## Question

Silicon meets an SiO$_2$ layer, both with flat bands, at 300 K. The band gap of silicon is $E_{g,s}$ = 1.12 eV (compiled value, Wing 2021). All other parameters belong to a model of this interface and are assumed:

- electron affinities $\chi_s$ = 4.0 eV for silicon and $\chi_{ox}$ = 1.0 eV for the oxide
- oxide gap $E_{g,ox}$ = 9.0 eV
- a sheet of interface dipoles with areal density $N$ = 5 × 10¹⁴ cm$^{-2}$, each with normal moment $p$ = 0.5 debye
- relative permittivity $\varepsilon_{int}$ = 3 in the dipole layer

The normal $z$ points from silicon into the oxide. A positive $p$ has its negative charge on the silicon side and its positive charge on the oxide side.

Predict how the conduction and valence offsets respond to each change below. Give the sign by reasoning first, then the size by calculation. Each change starts from the original interface and leaves the other parameters fixed.

- **(a)** The dipole density rises to 6 × 10¹⁴ cm$^{-2}$.
- **(b)** A fraction $f$ = 0.7 of the dipoles reverses direction, with the magnitude of each moment kept.
- **(c)** The permittivity of the dipole layer rises to 4.
- **(d)** The oxide affinity rises by $a$ = 0.2 eV at fixed oxide gap.
- **(e)** The oxide gap shrinks by $b$ = 0.5 eV at fixed oxide affinity.
- **(f)** The charge profile of the dipole layer is stretched to twice its width at fixed $N$ and $p$.

## Solution

### The rule

The offsets are counted positive when the oxide edges lie outside the silicon gap:

$$\Delta E_c=E_{c,ox}-E_{c,s},\qquad \Delta E_v=E_{v,s}-E_{v,ox}.$$

The local vacuum level follows the electron's electrostatic energy $-e\phi$, with $e>0$. Each affinity is the distance from this level down to the conduction edge, and it is taken to be unchanged by the contact.

**Potential step.** Let the dipole layer fill $0<z<w$, and let $\rho(z)$ be its dipole charge density averaged over the interface plane. The polarization response is contained in the uniform $\varepsilon_{int}$. Poisson's equation reads

$$\phi''=-\frac{\rho}{\varepsilon_0\varepsilon_{int}}.$$

Flat bands on both sides require $\phi'(0)=\phi'(w)=0$. Integration by parts then gives

$$\phi(w)-\phi(0)=\int_0^w\phi'\,dz=\big[z\phi'\big]_0^w-\int_0^w z\phi''\,dz=\frac{1}{\varepsilon_0\varepsilon_{int}}\int_0^w z\rho\,dz .$$

The last integral is the normal dipole moment per area, $Np$. The potential is therefore higher in the oxide for $p>0$, and the oxide's vacuum level is lower by

$$D=\frac{eNp}{\varepsilon_0\varepsilon_{int}} .$$

**Band edges.** With the silicon vacuum level at $E_0$, the conduction edges are

$$E_{c,s}=E_0-\chi_s,\qquad E_{c,ox}=E_0-D-\chi_{ox}.$$

Each valence edge lies one gap below its conduction edge. Subtraction gives

$$\Delta E_c=\chi_s-\chi_{ox}-D,$$

$$\Delta E_v=E_{g,ox}-E_{g,s}-(\chi_s-\chi_{ox})+D .$$

For $D=0$ the vacuum levels align and the plain electron affinity rule remains. The sum of the offsets,

$$\Delta E_c+\Delta E_v=E_{g,ox}-E_{g,s},$$

contains neither the dipole nor the affinities. A change that leaves both gaps fixed thus shifts the two offsets by equal and opposite amounts.

**Original interface.** The dipole shift is $D$ = 0.314 eV. The offsets are $\Delta E_c$ = 2.686 eV and $\Delta E_v$ = 5.194 eV.

### (a) More dipoles

*Reasoning.* More dipoles of the same direction deepen the drop of the oxide levels. The conduction offset falls and the valence offset rises.

*Calculation.* $D$ is proportional to $N$, so for a new density $N'$

$$\delta\Delta E_c=-D\left(\frac{N'}{N}-1\right).$$

This is -0.063 eV. The valence offset changes by the opposite amount.

### (b) Partial reversal

*Reasoning.* Each reversed dipole removes its own contribution and adds one of opposite sign. The oxide levels rise. Since more than half of the dipoles reverse, the net moment changes sign, and the conduction offset ends above its dipole-free value $\chi_s-\chi_{ox}$.

*Calculation.* The mean normal moment becomes $(1-f)p-fp=(1-2f)p$. Hence

$$\delta\Delta E_c=D-(1-2f)D=2fD,$$

which is 0.440 eV. The new conduction offset is 3.126 eV, compared with 3.000 eV without dipoles.

### (c) Stronger screening

*Reasoning.* A higher permittivity weakens the field of the same dipole charges. The oxide levels drop less, so the conduction offset rises and the valence offset falls.

*Calculation.* With the new permittivity $\varepsilon_{int}'$, the shift becomes $D\varepsilon_{int}/\varepsilon_{int}'$, and

$$\delta\Delta E_c=D\left(1-\frac{\varepsilon_{int}}{\varepsilon_{int}'}\right).$$

This is 0.078 eV.

### (d) Larger oxide affinity

*Reasoning.* The oxide conduction edge moves down from its vacuum level. At fixed gap the valence edge moves down with it. The conduction offset falls and the valence offset rises.

*Calculation.* Replacing $\chi_{ox}$ by $\chi_{ox}+a$ gives

$$\delta\Delta E_c=-a,\qquad \delta\Delta E_v=+a .$$

### (e) Smaller oxide gap

*Reasoning.* The fixed affinity holds the oxide conduction edge in place. The whole change of gap appears as an upward movement of the oxide valence edge, which reduces the valence offset.

*Calculation.* Replacing $E_{g,ox}$ by $E_{g,ox}-b$ gives

$$\delta\Delta E_c=0,\qquad \delta\Delta E_v=-b .$$

The sum of the offsets falls by $b$, in agreement with the sum rule.

### (f) Wider dipole layer

*Reasoning.* The potential step depends on the first moment of the charge, which is fixed by $N$ and $p$. The mean field in the layer halves while the path through it doubles.

*Calculation.* The mean field has magnitude $D/(ew)$. Replacing $w$ by $2w$ gives the step

$$\frac{D}{2ew}\,2w=\frac{D}{e},$$

as before. Both offsets stay unchanged.

Does stretching the dipole layer change the level that the oxide's vacuum level finally reaches? The plot shows the local vacuum level for an assumed example profile, $\rho\propto-\sin(2\pi z/w)$ inside the layer, and for the same profile stretched to $2w$, with $N$ = 5 × 10¹⁴ cm$^{-2}$, $p$ = 0.5 debye and $\varepsilon_{int}$ = 3 held fixed. The level falls more gradually in the wider layer, but both curves end at the same depth $D$ below the silicon vacuum level.

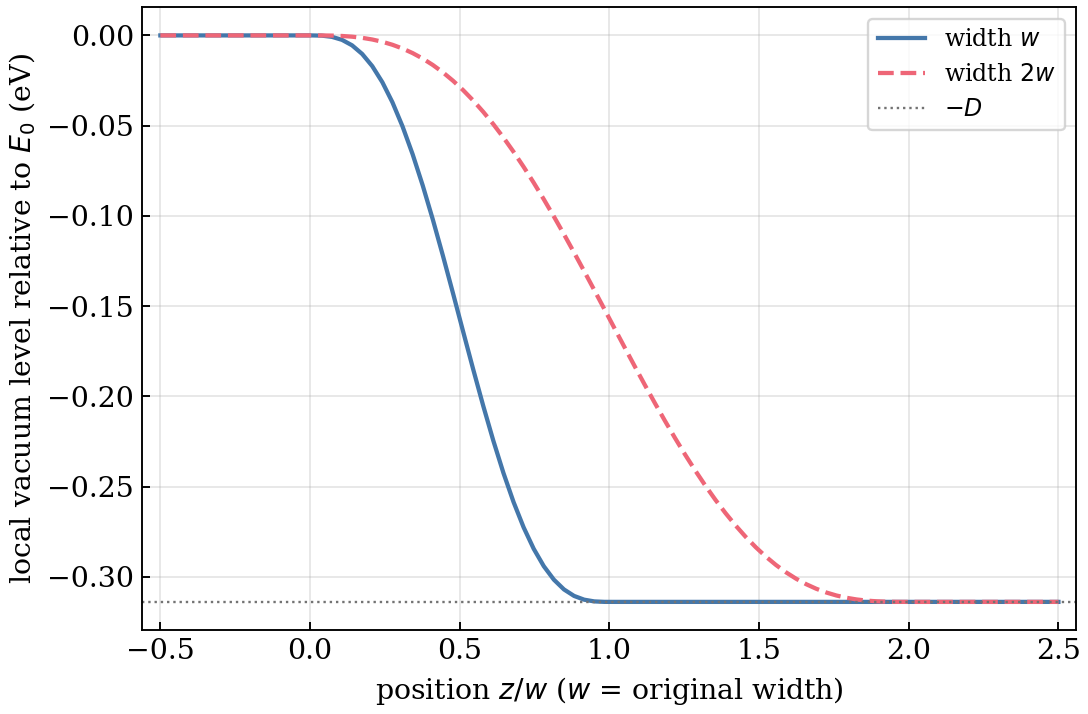

### Summary

All energies are in eV.

| Change | $\delta\Delta E_c$ | $\delta\Delta E_v$ | New $\Delta E_c$ | New $\Delta E_v$ |
|---|---:|---:|---:|---:|
| (a) density up | -0.063 | +0.063 | 2.623 | 5.257 |
| (b) partial reversal | +0.440 | -0.440 | 3.126 | 4.754 |
| (c) permittivity up | +0.078 | -0.078 | 2.765 | 5.115 |
| (d) oxide affinity up | -0.200 | +0.200 | 2.486 | 5.394 |
| (e) oxide gap down | 0 | -0.500 | 2.686 | 4.694 |
| (f) layer wider | 0 | 0 | 2.686 | 5.194 |

These values are results of the model with its assumed affinities, oxide gap and dipole layer.